# Riccati equation for the decoupling operator

## 1. Conventions and statement

A particle of mass $m>0$ has the static potential energy $V$. With the rest energy subtracted, the Dirac operator acts on the large and small components as

$$H=\begin{pmatrix}V&A\\A&V-2mc^2\end{pmatrix},\qquad \psi=\begin{pmatrix}\psi_{\mathrm L}\\ \psi_{\mathrm S}\end{pmatrix},\qquad A=c\,\boldsymbol\sigma\cdot\mathbf p .\tag{1}$$

In 3+1 dimensions each component is a two-spinor, $\boldsymbol\sigma$ denotes the Pauli matrices, and $\mathbf p=-i\hbar\nabla$. In 1+1 dimensions each component is a single function and $A=cp=-i\hbar c\,d/dx$. In both cases $A$ is self-adjoint. The commutator is $[X,V]=XV-VX$.

**Premise.** $V$ is real and bounded, with $|V|\le v<mc^2$. As a bounded perturbation of the free operator, $H$ is self-adjoint on the spinors whose two components lie in the domain of $A$.

"Positive energy" refers to $K=H+mc^2$, which includes the rest energy. Let $\mathcal H_+$ and $\mathcal H_-$ be the spectral subspaces of $K$ for positive and negative values. An eigenstate of $H$ with eigenvalue $E$ belongs to $\mathcal H_+$ if $E>-mc^2$.

**Result.** There is one linear operator $X$, independent of the energy, with $\psi_{\mathrm S}=X\psi_{\mathrm L}$ for all $\psi\in\mathcal H_+$. It obeys the Riccati equation

$$2mc^2X=c\,\boldsymbol\sigma\cdot\mathbf p-[X,V]-X\,(c\,\boldsymbol\sigma\cdot\mathbf p)\,X .\tag{2}$$

The large component of each positive-energy eigenstate obeys

$$L\psi_{\mathrm L}=E\psi_{\mathrm L},\qquad L=V+c\,\boldsymbol\sigma\cdot\mathbf p\,X ,\tag{3}$$

and $L$ is in general not Hermitian.

## 2. Existence of X

**Gap.** Since $(K-V)^2=m^2c^4+A^2$, the triangle inequality gives $\|K\psi\|\ge\Delta\|\psi\|$ with $\Delta=mc^2-v>0$. The whole space is therefore the orthogonal sum of $\mathcal H_+$ and $\mathcal H_-$.

**Sizes of the components.** With $\beta=\mathrm{diag}(1,-1)$, the blocks $A$ cancel in

$$\beta K+K\beta=2\begin{pmatrix}mc^2+V&0\\0&mc^2-V\end{pmatrix}\ge2\Delta .$$

For nonzero $\psi\in\mathcal H_+$ put $\psi(\tau)=e^{-\tau K}\psi$, which tends to zero as $\tau\to\infty$. Integrate the derivative of $\langle\psi(\tau)|\beta|\psi(\tau)\rangle$ over $\tau$:

$$\|\psi_{\mathrm L}\|^2-\|\psi_{\mathrm S}\|^2=\int_0^\infty\langle\psi(\tau)|\beta K+K\beta|\psi(\tau)\rangle\,d\tau>0 .\tag{4}$$

On $\mathcal H_-$ the same step with $e^{+\tau K}$ gives $\|\psi_{\mathrm L}\|<\|\psi_{\mathrm S}\|$.

**The map to the large component.** By (4), $\|\psi\|^2\le2\|\psi_{\mathrm L}\|^2$ on $\mathcal H_+$. The map $\psi\mapsto\psi_{\mathrm L}$ is thus one-to-one there and has a closed range. If $\varphi$ is orthogonal to that range, the spinor $(\varphi,0)$ lies in $\mathcal H_-$, and the inequality on $\mathcal H_-$ forces $\varphi=0$. Hence every $\varphi$ is the large component of one and just one state of $\mathcal H_+$. Its small component defines $X\varphi$:

$$\mathcal H_+=\{(\varphi,X\varphi)\},\qquad \|X\varphi\|<\|\varphi\|\quad(\varphi\ne0).\tag{5}$$

**Finite basis.** Expand both components in the same $N$ orthonormal functions from the domain of $A$. Then $A$ and $V$ become Hermitian $N\times N$ matrices with $\|V\|\le v$. Each step above holds for these matrices, and (5) shows that $\mathcal H_+$ has dimension $N$.

## 3. First derivation: elimination

**Step 1: the two rows.** Let $\mathcal D$ be the set of large components of those states of $\mathcal H_+$ that lie in the domain of $H$. These states are dense in $\mathcal H_+$, so $\mathcal D$ is dense by (5). For $\varphi\in\mathcal D$, both $\varphi$ and $X\varphi$ lie in the domain of $A$. Put $\psi=(\varphi,X\varphi)$ and $\eta=H\psi$. The rows of (1) read

$$\eta_{\mathrm L}=(V+AX)\varphi=L\varphi,\qquad \eta_{\mathrm S}=\big[A+(V-2mc^2)X\big]\varphi .\tag{6}$$

**Step 2: invariance.** A self-adjoint operator commutes with its spectral projectors. Hence $\eta$ lies in $\mathcal H_+$ too, and its components are linked by the same operator: $\eta_{\mathrm S}=X\eta_{\mathrm L}$.

**Step 3: elimination of $\eta$.** Insert both rows of (6) into this link:

$$\big[A+VX-2mc^2X\big]\varphi=\big[XV+XAX\big]\varphi .$$

Collect the two terms that contain $V$:

$$2mc^2X\varphi=\big(A-[X,V]-XAX\big)\varphi\qquad\text{for all }\varphi\in\mathcal D .$$

This is (2), as an identity on $\mathcal D$.

**Step 4: eigenstates.** If $H\psi=E\psi$, then $\eta=E\psi$, and the first row of (6) is (3). Conversely, let $L\varphi=E\varphi$ with $\varphi\in\mathcal D$. Steps 1 and 2 give

$$H\begin{pmatrix}\varphi\\X\varphi\end{pmatrix}=\begin{pmatrix}L\varphi\\XL\varphi\end{pmatrix}=E\begin{pmatrix}\varphi\\X\varphi\end{pmatrix}.$$

The eigenvalues of $L$ are therefore the positive-energy eigenvalues of $H$, with the same multiplicities.

For an eigenstate the second row of (6) can be solved directly, because $E+2mc^2-V>\Delta$:

$$\psi_{\mathrm S}=\frac{1}{E+2mc^2-V}\,A\,\psi_{\mathrm L} .\tag{7}$$

The operator in (7) changes from state to state. The single operator $X$ agrees with each of these on the large component of the corresponding state. The energy drops out of (2) through $EX\psi_{\mathrm L}=XL\psi_{\mathrm L}$, and this replacement produces the term quadratic in $X$.

## 4. Second derivation: maximum of a trace

Work in the finite basis of Section 2, so that $H$ is a Hermitian $2N\times2N$ matrix.

**Step 1: trial subspaces.** Any complex $N\times N$ matrix $Y$ defines an $N$-dimensional subspace, spanned by the columns of

$$W=\begin{pmatrix}1\\Y\end{pmatrix}.$$

The overlap matrix and the energy matrix of these columns are

$$G_Y=W^\dagger W=1+Y^\dagger Y,$$

$$M_Y=W^\dagger HW=V+AY+Y^\dagger A+Y^\dagger(V-2mc^2)Y .$$

$G_Y$ is positive definite, and $Q=WG_Y^{-1}W^\dagger$ is the orthogonal projector on the subspace. Define the real function

$$F(Y)=\mathrm{Tr}(QH)=\mathrm{Tr}\big(G_Y^{-1}M_Y\big).\tag{8}$$

**Step 2: the maximum lies at $Y=X$.** Let $|n\rangle$ be orthonormal eigenvectors of $H$ with eigenvalues $E_n$, and put $\nu_n=\langle n|Q|n\rangle$. Then

$$F(Y)=\sum_nE_n\nu_n,\qquad 0\le\nu_n\le1,\qquad\sum_n\nu_n=N .$$

By (5), $Y=X$ makes $Q$ the projector $P$ on $\mathcal H_+$. Then $\nu_n=1$ for the $N$ positive-energy states and $\nu_n=0$ for the others. Let $\sum_+$ and $\sum_-$ run over these two groups. The sum rule gives $\sum_+(1-\nu_n)=\sum_-\nu_n$, so $mc^2$ may be added to every $E_n$ in the difference

$$F(X)-F(Y)=\sum_+|E_n+mc^2|\,(1-\nu_n)+\sum_-|E_n+mc^2|\,\nu_n\ge0 .$$

Every weight $|E_n+mc^2|$ is at least $\Delta$. Equality thus requires $Q=P$, that is $Y=X$. So $X$ is the unique maximiser of $F$, and the first variation of $F$ vanishes there.

**Step 3: the variation.** With h.c. for the Hermitian conjugate,

$$\delta G_Y=\delta Y^\dagger\,Y+\text{h.c.},\qquad \delta M_Y=\delta Y^\dagger\big[A+(V-2mc^2)Y\big]+\text{h.c.}$$

Use $\delta(G_Y^{-1})=-G_Y^{-1}\,\delta G_Y\,G_Y^{-1}$ and the cyclic property of the trace:

$$\delta F=2\,\mathrm{Re}\,\mathrm{Tr}\big(\delta Y^\dagger\,\Gamma\big),\qquad \Gamma=\big[A+(V-2mc^2)Y-YG_Y^{-1}M_Y\big]G_Y^{-1}.$$

**Step 4: factorising the gradient.** Abbreviate

$$L_Y=V+AY,\qquad R(Y)=A-[Y,V]-YAY-2mc^2Y .$$

Multiplying out verifies, for every $Y$,

$$A+(V-2mc^2)Y=YL_Y+R(Y),\qquad M_Y=G_YL_Y+Y^\dagger R(Y).\tag{9}$$

On insertion in $\Gamma$ the terms $YL_Y$ cancel, leaving $\Gamma=(1-YG_Y^{-1}Y^\dagger)\,R(Y)\,G_Y^{-1}$. From $(1+YY^\dagger)Y=YG_Y$ it follows that the first factor is the inverse of $1+YY^\dagger$. Hence

$$\Gamma=(1+YY^\dagger)^{-1}\,R(Y)\,(1+Y^\dagger Y)^{-1}.\tag{10}$$

**Step 5: stationarity.** The variation $\delta Y$ is arbitrary. Taking it proportional to $\Gamma$ shows that $\delta F=0$ requires $\Gamma=0$. The outer factors in (10) are invertible, so $F$ is stationary if and only if $R(Y)=0$. By Step 2, $R(X)=0$. This is (2) for the matrices.

**Step 6: eigenstates.** An eigenvector of $H$ makes the Rayleigh quotient $\psi^\dagger H\psi/\psi^\dagger\psi$ stationary under all variations. A positive-energy eigenvector therefore makes it stationary within $\mathcal H_+$, where the quotient is $\varphi^\dagger M_X\varphi/\varphi^\dagger G_X\varphi$. Varying $\varphi$ gives

$$M_X\varphi=E\,G_X\varphi .\tag{11}$$

With $R(X)=0$, equation (9) becomes $M_X=G_XL$. Cancelling $G_X$ in (11) gives (3).

**Choice of the root.** By the first identity in (9), $R(Y)=0$ is equivalent to $HW=WL_Y$. The subspace of a solution is then invariant under $H$ and is spanned by $N$ eigenvectors. Conversely, any $N$ eigenvectors with linearly independent large components yield a solution. If $\|Y\|\le1$, the subspace contains no negative-energy eigenvector, since those have $\|\psi_{\mathrm S}\|>\|\psi_{\mathrm L}\|$. Thus $X$ is the unique matrix solution with operator norm at most 1.

## 5. Metric and picture change

Put $G=1+X^\dagger X$. For states $\psi_1,\psi_2\in\mathcal H_+$ with large components $\varphi_1,\varphi_2\in\mathcal D$,

$$\langle\psi_1|\psi_2\rangle=\langle\varphi_1|G\varphi_2\rangle,\qquad\langle\psi_1|H\psi_2\rangle=\langle\varphi_1|GL\varphi_2\rangle .$$

So $L$ is Hermitian in the scalar product with metric $G$; for matrices, $GL=L^\dagger G$. Large components of different energies are orthogonal in this metric.

The map $\psi\mapsto\chi=G^{1/2}\psi_{\mathrm L}$ is unitary from $\mathcal H_+$ onto the space of one component. It turns $H$ into the self-adjoint operator $h_+=G^{1/2}LG^{-1/2}$. For an observable that acts as the bounded operator $O$ on each component,

$$\langle\psi|O|\psi\rangle=\langle\chi|\,G^{-1/2}(O+X^\dagger OX)\,G^{-1/2}\,|\chi\rangle .$$

The replacement of $O$ by the operator on the right is the picture change.

## 6. Square well in 1+1 dimensions

Set $\hbar=m=c=1$: energies are in units of $mc^2$ and lengths in units of $\hbar/mc$. The model has $V=-V_0$ for $|x|<a/2$ and $V=0$ outside. Its width is one Compton wavelength, $a=2\pi$. The assumed depth is $V_0$ = 0.75, which meets the premise.

### Bound states on the line

Write $\psi_{\mathrm L}=\varphi$. By (7), $\psi_{\mathrm S}=-i\varphi'/(E+2-V)$. Where $V$ is constant, the upper row of (1) becomes $-\varphi''=(E-V)(E+2-V)\varphi$. For $-V_0<E<0$ the solutions of parity $(-1)^n$ are

$$\varphi=\begin{cases}\cos(qx-n\pi/2),&0\le x<a/2,\\ \cos\theta\;e^{-\kappa(x-a/2)},&x>a/2,\end{cases}$$

with $q^2=(E+V_0)(E+V_0+2)$, $\kappa^2=-E(E+2)$, $q,\kappa>0$ and $\theta=qa/2-n\pi/2$. Continuity of $\psi_{\mathrm S}$ requires

$$\theta=\arctan\frac sr,\qquad r=\frac{q}{E+V_0+2},\qquad s=\frac{\kappa}{E+2}.\tag{12}$$

As $E$ rises, $q$ and $r$ rise and $s$ falls. So (12) has one root for each integer $n\ge0$ below $(a/\pi)\sqrt{V_0(V_0+2)}$ = 2.87, which gives three states. The squared norms of the components are

$$I_{\mathrm L}=\frac a2+\frac{\sin2\theta}{2q}+\frac{\cos^2\theta}{\kappa},\qquad I_{\mathrm S}=r^2\Big(\frac a2-\frac{\sin2\theta}{2q}\Big)+\frac{s^2\cos^2\theta}{\kappa}.$$

| $n$ | $E_n$ | $\lVert X\varphi\rVert/\lVert\varphi\rVert=\sqrt{I_{\mathrm S}/I_{\mathrm L}}$ |
|---|---|---|
| 0 | -0.6681 | 0.189 |
| 1 | -0.4593 | 0.327 |
| 2 | -0.1924 | 0.393 |

All three ratios are below 1, as (5) requires.

Divide each spinor by $\sqrt{I_n}$, where $I_n=I_{\mathrm L}+I_{\mathrm S}$ for state $n$. The large components of the two even states then have the overlap

$$\frac{1}{\sqrt{I_0I_2}}\left[\frac{\sin(\theta_2-\theta_0)}{q_2-q_0}+\frac{\sin(\theta_2+\theta_0)}{q_2+q_0}+\frac{2\cos\theta_0\cos\theta_2}{\kappa_0+\kappa_2}\right],$$

which equals 0.0136. The small components have the overlap -0.0136, so the full spinors are orthogonal. Eigenfunctions of a Hermitian operator with different eigenvalues have zero overlap. Hence $L$ is not Hermitian for this well.

### The matrix X on a ring

Place the well on a ring of length $\ell$, with the assumed ratio $\ell/a$ = 2. Take the assumed basis $e^{ikx}/\sqrt\ell$ with $k=2\pi j/\ell$ and $j=-5,\dots,5$, so that $N=11$. The matrix $A$ is diagonal with entries $k$, and

$$V_{kk'}=-\frac{2V_0\sin[(k-k')a/2]}{\ell\,(k-k')}\quad(k\ne k'),\qquad V_{kk}=-\frac{V_0a}{\ell}.$$

**Zero depth.** Different $k$ decouple, and $X=X_0$ is diagonal. Its entries solve $2\xi=k-k\xi^2$, with the roots

$$\xi_k=\frac{k}{1+\omega_k},\qquad\omega_k=\sqrt{1+k^2},$$

and, for $k\ne0$, $-1/\xi_k$. The bound (5) selects $\xi_k$. Then $L$ is diagonal with the real entries $k\xi_k=\omega_k-1$.

**First order in $V_0$.** Put $X=X_0+X_1$ in (2) and keep the linear terms: $2X_1+X_0AX_1+X_1AX_0=-[X_0,V]$. Therefore, to this order,

$$(X_1)_{kk'}=\frac{\xi_{k'}-\xi_k}{\omega_k+\omega_{k'}}\,V_{kk'},\qquad (L-L^\dagger)_{kk'}=(k+k')\,(X_1)_{kk'}.$$

The commutator in (2) thus makes $L$ non-Hermitian as soon as $V$ couples waves of different $|k|$.

**Full depth.** The projector $P=\tfrac12(1+\operatorname{sgn}K)$ equals $Q$ at $Y=X$. Its blocks are $P_{\mathrm{LL}}=G^{-1}$ and $P_{\mathrm{SL}}=XG^{-1}$, so $X=P_{\mathrm{SL}}P_{\mathrm{LL}}^{-1}$. This matrix solves (2) and has the operator norm 0.679. The three lowest eigenvalues of $L$ in this ring basis are -0.6679, -0.4575 and -0.1941. The trace (8) takes the values

| Trial matrix $Y$ | $F(Y)$ |
|---|---|
| $0$ | -4.1250 |
| $X_0$ | 4.4023 |
| $X$ | 4.4240 |

The last is the largest and equals the sum of the $N$ positive-energy eigenvalues of $H$.

How does the trace approach its maximum as $Y$ moves away from the free solution $X_0$? The plot shows $F$ along the lines $Y=X_0+t(X-X_0)$ and $Y=X_0+tX_1$, for $V_0$ = 0.75 and $\ell/a$ = 2 in the same ring basis. The first curve rises from $F(X_0)$ = 4.4023, touches the horizontal line $F(X)$ = 4.4240 at $t=1$ and falls again, while the second, which follows the first-order correction, cannot exceed that line because $X$ is the maximiser.

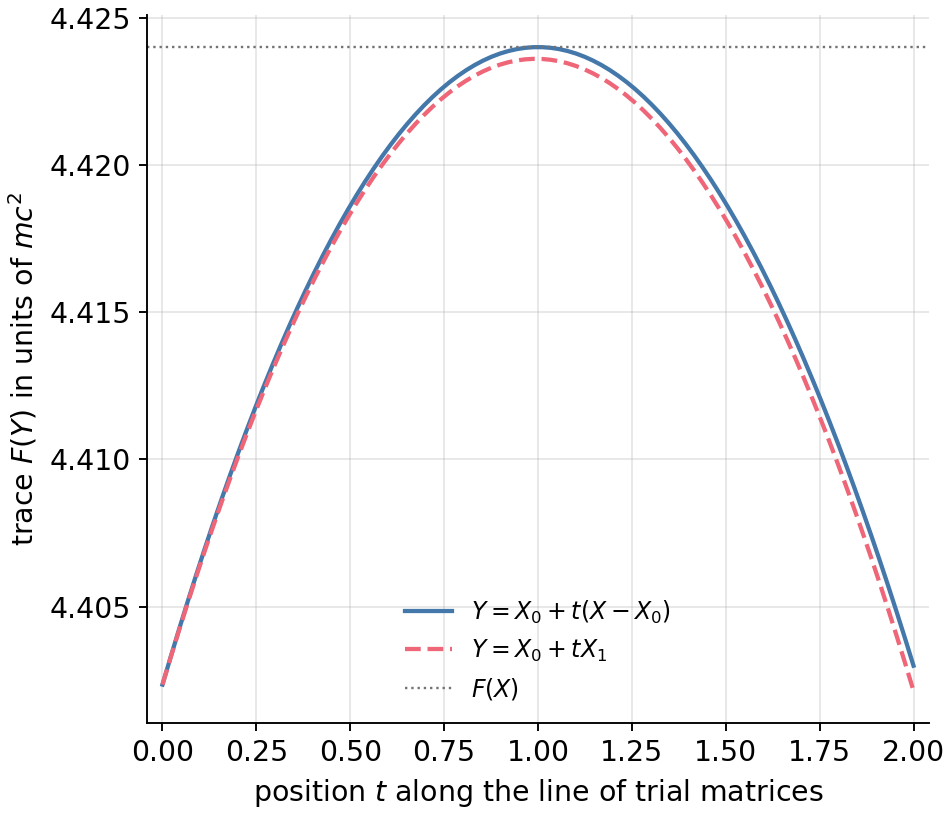

## 7. What each route assumes

**Both routes** use the block form (1), a self-adjoint $A$ and a static real $V$ with $|V|\le v<mc^2$. These premises give the gap and the representation (5). Neither route differentiates $V$, so the jumps of the square well are admitted. Neither expands in $V$ or in $1/c$.

**Elimination**

- It uses the invariance of $\mathcal H_+$ under $H$.
- It needs no basis and no discrete spectrum. It covers the well on the infinite line, continuum included.
- It gives (2) on the dense set $\mathcal D$, where each term is defined.
- The choice of the positive-energy root comes from (5).

**Maximum of the trace**

- It uses a finite orthonormal basis, the same for both components, so that the traces exist and are cyclic.
- It uses the ordering of the spectrum: the $N$ positive-energy eigenvalues lie above all others.
- It needs $Y$ to vary over all complex $N\times N$ matrices, so that $\delta F=0$ implies $\Gamma=0$.
- It gives (2) and (3) for the matrix $H$ at each finite $N$, and takes no limit $N\to\infty$.
- It identifies the solutions of (2) with the stationary points of $F$, and the decoupling operator $X$ with the unique maximiser.